Dear colleague,

A (001) regrowth front that is pinned at both sidewalls of a $\langle110\rangle$-aligned fin of width $W$, and whose $\{111\}$ facets are immobile, ends in a roof of height $W/\sqrt2$ above the pinning line. The regrown cross-section is $W^2/(2\sqrt2)$. I derive this for you first from the equation of motion of a continuous front and then by counting bonds on the lattice, and I close with the numbers for a silicon fin 30 nm wide.

## 1. Premises and conventions

The crystal has the diamond structure, and Miller indices refer to its conventional cubic cell of edge $a$. The fin stands on a (001) substrate and runs along $[110]$. I use the right-handed axes

$$
\mathbf e_x=\frac{(1,-1,0)}{\sqrt2},\qquad \mathbf e_y=\frac{(1,1,0)}{\sqrt2},\qquad \mathbf e_z=(0,0,1),
$$

so that $x$ runs across the fin, $y$ along it and $z$ upwards. The continuum result holds under six premises.

1. **Geometry.** The fin is long, its sidewalls are the vertical planes $x=\pm W/2$, and nothing depends on $y$. At time $t=0$ it is crystalline for $z<0$ and amorphous from $z=0$ up to its top at $z=D$, with $D>W/\sqrt2$. Its outer shape stays fixed.
2. **One sharp front.** The boundary between crystal and amorphous material is a continuous graph $z=u(x,t)$. All crystallisation takes place by the advance of this front; no grains nucleate in the amorphous material or on the walls.
3. **Pinning.** The front stays attached to each sidewall at its starting height: $u(\pm W/2,t)=0$. In the cross-section, the pinning line is the segment $z=0$ that joins these two points.
4. **Speed set by orientation.** A smooth piece of front, tilted by the angle $\theta$ from (001), advances along its normal at a speed $v(\theta)$. This function is continuous and even, and it does not depend on position, time or curvature. I write $v(0)=v_0$.
5. **Immobile facets.** The speed vanishes on $\{111\}$. It is positive on (001) and at every tilt between (001) and $\{111\}$.
6. **Corners.** A corner does not outrun a flat front that touches it from the amorphous side, and does not lag behind one that touches it from the crystalline side. Section 3 puts this into a formula.

## 2. The slope of the facets

By premise 1, the normal of any piece of front is perpendicular to $\mathbf e_y$. The four $\{111\}$ normals that point upwards are $(1,1,1)$, $(-1,-1,1)$, $(1,-1,1)$ and $(-1,1,1)$, each divided by $\sqrt3$. The scalar products of these four triples with $(1,1,0)$ are $2$, $-2$, $0$ and $0$. The last two therefore qualify, and in the axes of the fin they read

$$
\mathbf n_\pm=\frac{(\pm1,\mp1,1)}{\sqrt3}=\pm\sqrt{\frac23}\,\mathbf e_x+\sqrt{\frac13}\,\mathbf e_z .
$$

On a plane with normal $\mathbf n_\pm$, a displacement $(dx,dz)$ satisfies $\pm\sqrt2\,dx+dz=0$. The two facets thus have the slopes $dz/dx=\mp s$, and their tilt $\theta_0$ from (001) is given by

$$
s=\tan\theta_0=\sqrt2,\qquad \cos\theta_0=\frac1{\sqrt3}. \tag{1}
$$

This is $\theta_0=$ 54.7°.

## 3. The equation of motion

Let $p=\partial u/\partial x=\tan\theta$ be the local slope. In a time $dt$, a flat piece of front moves by $v\,dt$ along its normal. At fixed $x$ it then rises by $v\,dt/\cos\theta$, and $1/\cos\theta=\sqrt{1+p^2}$. With subscripts for partial derivatives, the front obeys

$$
u_t=G(u_x),\qquad G(p)=v(\arctan p)\,\sqrt{1+p^2}, \tag{2}
$$

together with

$$
u(x,0)=0,\qquad u(\pm W/2,t)=0. \tag{3}
$$

Premises 4 and 5 make the vertical rate $G$ continuous and even, with

$$
G(0)=v_0,\qquad G(p)>0\ \text{ for } |p|<s,\qquad G(\pm s)=0. \tag{4}
$$

At a corner $u_x$ does not exist, and premise 6 takes the place of (2). Let $\varphi(x,t)$ be a smooth function that equals $u$ at a point inside the fin at a time $t>0$. I say that it touches $u$ from above if $\varphi\ge u$ near that point in $x$ and $t$, and from below if $\varphi\le u$ there. Premise 6 is the requirement that, at the point of contact,

$$
\varphi_t\le G(\varphi_x)\ \text{ from above},\qquad \varphi_t\ge G(\varphi_x)\ \text{ from below}. \tag{5}
$$

Where $u$ is smooth, a touching function has the same first derivatives as $u$, and the two inequalities together give back (2).

A continuous function that satisfies (5) is called a viscosity solution of the Hamilton–Jacobi equation (2). I use the comparison theorem for such solutions: if $G$ is continuous and depends on the slope alone, two solutions on a bounded interval that agree at $t=0$ and at both ends agree at all later times. It is therefore enough to construct one function that satisfies (3) and (5).

## 4. The front at any time

For each slope $p$ between $-s$ and $s$, consider the flat front

$$
L_p(x,t)=p\,x+|p|\,\frac W2+G(p)\,t .
$$

It solves (2), since its slope is $p$ and its rate of rise is $G(p)$. At $t=0$ it passes through the left pinning point if $p>0$ and through the right one if $p<0$, and it lies nowhere below $z=0$ inside the fin. I claim that the pinned front is the lower envelope of this family,

$$
u(x,t)=\min_{|p|\le s}L_p(x,t). \tag{6}
$$

The minimum exists and is continuous in $x$ and $t$, because $L_p$ is continuous in all its arguments and $p$ ranges over a closed, bounded interval. Four conditions have to be checked.

**Initial condition.** At $t=0$ every $L_p$ is non-negative inside the fin, and $L_0$ is zero. Hence $u(x,0)=0$.

**Pinning.** On either wall every $L_p$ is non-negative at all times, because $G\ge0$. On the left wall $L_s=G(s)\,t=0$, and on the right wall $L_{-s}=G(-s)\,t=0$. Hence $u=0$ on both. This step uses the immobility of the facets.

**Contact from below.** Suppose that $\varphi$ touches $u$ from below, and let $p$ be a slope that attains the minimum at the point of contact. Nearby, $\varphi\le u\le L_p$, with equality at that point. The smooth function $L_p-\varphi$ has a minimum there, so its derivatives vanish. This gives $\varphi_x=p$ and $\varphi_t=G(p)=G(\varphi_x)$, which satisfies (5).

**Contact from above.** Here I use Danskin's theorem for the minimum of a compact, continuous family of linear functions. It implies that the gradient of a smooth function touching the minimum from above is a weighted mean of the gradients of those members that attain the minimum. There are thus minimising slopes $p_i$ and weights $c_i\ge0$, with $\sum_i c_i=1$, such that

$$
\varphi_x=\bar p=\sum_i c_i\,p_i,\qquad \varphi_t=\sum_i c_i\,G(p_i).
$$

Each $L_{p_i}$ equals $u$ at the point of contact, and so does their weighted mean. The slope $\bar p$ also lies between $-s$ and $s$, so (6) gives $u\le L_{\bar p}$. Written out, this is

$$
\bar p\,x+\frac W2\sum_i c_i|p_i|+\varphi_t\,t\;\le\;\bar p\,x+\frac W2|\bar p|+G(\bar p)\,t .
$$

The triangle inequality gives $\sum_i c_i|p_i|\ge|\bar p|$. Since $t>0$, it follows that $\varphi_t\le G(\bar p)=G(\varphi_x)$, which again satisfies (5).

All four conditions hold, and by the comparison theorem (6) is the front.

To simplify it, introduce the distance to the nearer wall, $d=W/2-|x|$. Since $G$ is even, the lower of the two planes $L_p$ and $L_{-p}$ is the one that rises away from the nearer wall, and its height is $|p|\,d+G(p)\,t$. Therefore

$$
u(x,t)=\min_{0\le p\le s}\bigl[\,p\,d+G(p)\,t\,\bigr]. \tag{7}
$$

No bracket in (7) decreases with time, so the front does not recede.

## 5. The arrest height and the regrown area

Choosing $p=s$ in (7) gives an upper bound that does not contain the time:

$$
u(x,t)\le r(x),\qquad r(x)=s\,d=\sqrt2\left(\frac W2-|x|\right). \tag{8}
$$

The graph of $r$ is the roof formed by the two $\{111\}$ planes through the pinning points. The crystal cannot pass it, however long you anneal.

To show that the crystal fills the roof, take any slope $q$ with $0<q<s$, and let $g(q)$ be the least value of $G$ on $0\le p\le q$. By (4) and continuity, $g(q)$ is positive. A bracket in (7) with $p\le q$ is at least $g(q)\,t$, and a bracket with $p\ge q$ is at least $q\,d$. Hence

$$
u(x,t)\ge\min\bigl[\,g(q)\,t,\;q\,d\,\bigr].
$$

Once $t$ exceeds $qW/[2g(q)]$, the second entry is the smaller one across the whole fin, and

$$
0\le r(x)-u(x,t)\le(s-q)\,\frac W2 .
$$

As $q$ may be taken as close to $s$ as we please, $u$ tends to $r$ uniformly in $x$.

The ridge of the roof lies at $x=0$. Its height above the pinning line is

$$
\boxed{\,h=s\,\frac W2=\frac{W}{\sqrt2}\,} \tag{9}
$$

and the regrown cross-section is

$$
\boxed{\,A_\infty=2\int_0^{W/2}\sqrt2\left(\frac W2-x\right)dx=\frac{Wh}{2}=\frac{W^2}{2\sqrt2}\,} \tag{10}
$$

Neither $v_0$ nor the form of $v(\theta)$ appears in (9) or (10). Two anneals with different speeds give you the same limiting roof, provided that both meet the premises.

Each facet measures $\sqrt{W^2/4+h^2}=\sqrt3\,W/2$ from wall to ridge, and the interior angle at the ridge is $\pi-2\theta_0$. Premise 1 gives $D>h$, so the front stays below the top of the fin. The fraction of the amorphous cross-section $WD$ that regrows as a single crystal is

$$
f=\frac{A_\infty}{WD}=\frac{h}{2D}=\frac{W}{2\sqrt2\,D}, \tag{11}
$$

which is less than one half.

## 6. How the roof is reached

By (7), the front has reached the roof at a distance $d$ from the wall when no bracket lies below $s\,d$. This means $G(p)\,t\ge(s-p)\,d$ for every $p<s$, that is,

$$
t\ge K\,d,\qquad K=\sup_{0\le p<s}\frac{s-p}{G(p)} . \tag{12}
$$

If $K$ is finite, the finished facets spread inwards from the walls at the horizontal speed $1/K$ and meet at the arrest time $t_a=KW/2$. If $K$ is infinite, the roof is a limit that no interior point attains in a finite time. The choice $p=0$ shows that $K\ge s/v_0$, so $t_a\ge h/v_0$.

I work out one case of each kind. In both, $z_0=v_0t$ denotes the height that an unpinned (001) front would have reached.

### Fast intermediate orientations

Suppose that

$$
G(p)\ge v_0\left(1-\frac ps\right)\qquad\text{for }0\le p\le s. \tag{13}
$$

The right side is the mean rate of rise of a staircase of (001) terraces and immobile $\{111\}$ risers with mean slope $p$, because the risers take up the fraction $p/s$ of its width. Under (13), each bracket in (7) is at least

$$
\frac ps\,r+\left(1-\frac ps\right)z_0 .
$$

This is a weighted mean of $r$ and $z_0$, so it is not less than the smaller of the two. The brackets with $p=s$ and $p=0$ equal $r$ and $z_0$ respectively. Hence

$$
u=\min(z_0,\,r). \tag{14}
$$

The front is a trapezoid, with a flat (001) top between two $\{111\}$ facets. Its corners lie at $d=z_0/s$, so the top has the width $w=W-\sqrt2\,z_0$. The regrown area is the height times the mean of the two parallel sides:

$$
A=z_0\,\frac{W+w}{2}=Wz_0-\frac{z_0^2}{\sqrt2}\qquad(z_0\le h). \tag{15}
$$

The top shrinks to zero width at $z_0=h$, where (15) equals (10). Growth ends at

$$
t_a=\frac{h}{v_0}=\frac{W}{\sqrt2\,v_0}. \tag{16}
$$

The centre of the fin rises at the full speed $v_0$ until that moment, while the rate of gain of area, $dA/dt=v_0w$, falls linearly to zero.

### Slow intermediate orientations

Now take the model law

$$
G(p)=v_0\left(1-\frac ps\right)^2\qquad\text{for }0\le p\le s. \tag{17}
$$

The ratio in (12) becomes $s/[v_0(1-p/s)]$, which is unbounded, so $K$ is infinite. With $\eta=p/s$, the bracket in (7) is $\eta\,r+z_0(1-\eta)^2$. It is convex in $\eta$, and its derivative vanishes at $\eta=1-r/(2z_0)$. This value lies in the allowed range when $r\le2z_0$; for larger $r$ the minimum is at $\eta=0$. Substitution gives

$$
u=r-\frac{r^2}{4z_0}\quad(r\le2z_0),\qquad u=z_0\quad(r\ge2z_0). \tag{18}
$$

The height at the centre follows by setting $r=h$. For the area, note that $r$ runs linearly from $0$ to $h$ over each half of the fin, so that $A=(W/h)\int_0^h u\,dr$. Integrating (18) gives

$$
A=Wz_0\left(1-\frac{2z_0}{3h}\right)\quad\left(z_0\le\frac h2\right),\qquad
A=A_\infty\left(1-\frac{h}{6z_0}\right)\quad\left(z_0\ge\frac h2\right). \tag{19}
$$

Both expressions equal $2A_\infty/3$ at $z_0=h/2$. After that time the ridge falls short of $h$ by $h^2/(4v_0t)$, and the area falls short of $A_\infty$ by a term that also decays as $1/t$. The limits are again (9) and (10).

## 7. The same roof from a count of bonds

For the lattice derivation I keep the geometry and replace premises 2 to 6 by a single rule. A lattice site inside the fin joins the crystal when at least two of its four nearest-neighbour sites are already crystalline. The walls and the amorphous material count for nothing in this rule.

The diamond lattice consists of (001) layers a distance $a/4$ apart. Each layer is made of rows parallel to the fin, spaced by $b=a/\sqrt2$ in $x$. Every site has two neighbours in the layer below and two in the layer above. The upward bonds alternate from one layer to the next between the two pairs

$$
\frac a4(1,-1,1),\ \ \frac a4(-1,1,1)\qquad\text{and}\qquad\frac a4(1,1,1),\ \ \frac a4(-1,-1,1).
$$

Projection on $\mathbf e_x$ gives $\pm b/2$ for the first pair and zero for the second. A row reached through bonds of the first kind rests on two adjacent rows and lies midway between them. A row reached through bonds of the second kind rests on the single row directly beneath it.

Let the top crystalline layer, numbered 0 and lying at $z=0$, contain $N$ complete rows. I define the width by the outermost of them, $W=(N-1)\,b$. Suppose first that the upward bonds of this layer are of the first kind. Layer 1 then gains one row in each of the $N-1$ gaps, and layer 2 gains one row above each of those. Repeating the step, layers $2m-1$ and $2m$ each gain $N-m$ rows, the outermost of which lie at

$$
|x|=x_m=\frac{W-mb}{2}.
$$

Layer $2m$ has the height $ma/2=\sqrt2\,(W/2-x_m)$. Its outermost rows therefore lie on the roof (8). The sequence ends at $m=N-1$ with a single row.

No further site can join this set. A site outside it in an odd layer $2m+1$ has $|x|\ge x_m+b/2$. At most one of its lower neighbours is crystalline, and its upper neighbours, which share its value of $x$, are outside the set. A site outside the set in an even layer $2m$ has $|x|\ge x_m+b$. Its lower neighbours share its $x$, and its upper neighbours have $|x|\ge x_m+b/2$, so none of the four is crystalline. Sites more than one layer above the ridge have no crystalline neighbour either. The rule thus produces both the pinning and the immobility of the facets.

The ridge lies in layer $2(N-1)$, at the height

$$
h_{\rm lat}=(N-1)\,\frac a2=\frac{W}{\sqrt2},
$$

in agreement with (9). The number of rows added is $2\sum_{m=1}^{N-1}(N-m)=N(N-1)$. Each row accounts for a cross-section $ab/4$, so that

$$
A_{\rm lat}=N(N-1)\,\frac{ab}{4}=\frac{W(W+b)}{2\sqrt2}=A_\infty\left(1+\frac bW\right).
$$

If the upward bonds of layer 0 are of the second kind, one full layer of $N$ rows is added before the same sequence starts. The height is then $W/\sqrt2+a/4$, and the $N^2$ added rows have the area $A_\infty(1+b/W)^2$. For either starting layer, the lattice count differs from (9) and (10) by relative terms of order $a/W$ at most.

## 8. A silicon fin 30 nm wide

Take a silicon fin of width $W=$ 30 nm, treated as a diamond-structure crystal that obeys premises 1 to 6, and let it be amorphous over the top $D=$ 50 nm. Equations (9) and (10) give a ridge at $h=$ **21.2 nm** above the pinning line and a regrown cross-section $A_\infty=$ **318 nm²**. Each facet measures 26.0 nm from wall to ridge, and the two meet at an interior angle of 70.5°.

For the time scale I assume a model speed $v_0=$ 1 nm/s. The entries below belong to this assumed speed and to the two model laws. The fast law (13) is evaluated with (14) and (15), and the slow law (17) with (18) and (19).

| Time (s) | Centre height, fast law (nm) | Area, fast law (nm²) | Centre height, slow law (nm) | Area, slow law (nm²) |
|---|---|---|---|---|
| 5 | 5 | 132 | 5 | 126 |
| 15 | 15 | 291 | 13.7 | 243 |
| 30 | 21.2 | 318 | 17.5 | 281 |
| 120 | 21.2 | 318 | 20.3 | 309 |

Under the fast law, growth stops at $t_a=$ 21.2 s by (16). Under the slow law, the ridge comes within 0.5 nm of its limit after 225 s. Under either law the limiting single crystal fills, by (11), 21.2 % of the amorphised cross-section, and your fin keeps 28.8 nm of amorphous material above the ridge and the full 50 nm along each sidewall.

Under the fast law the front is a trapezoid whose sides already lie on the roof, while under the slow law its flanks are curved and stay below the roof everywhere between the walls. The figure shows the profiles (14) and (18) after 5 s and 15 s, for $W=$ 30 nm and the assumed $v_0=$ 1 nm/s, together with the limiting roof (8). It also shows the slow front after 120 s, when its centre has reached 20.3 nm of the final 21.2 nm.

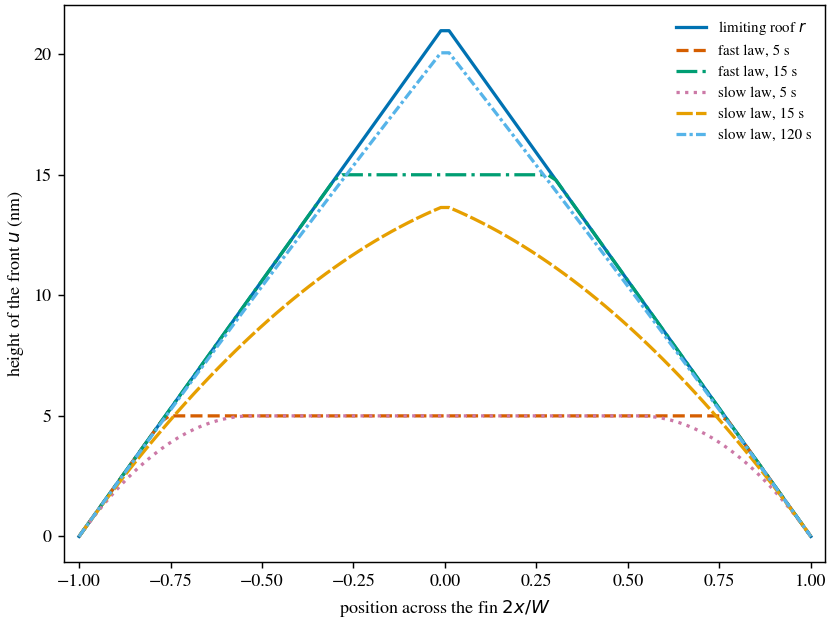

With best regards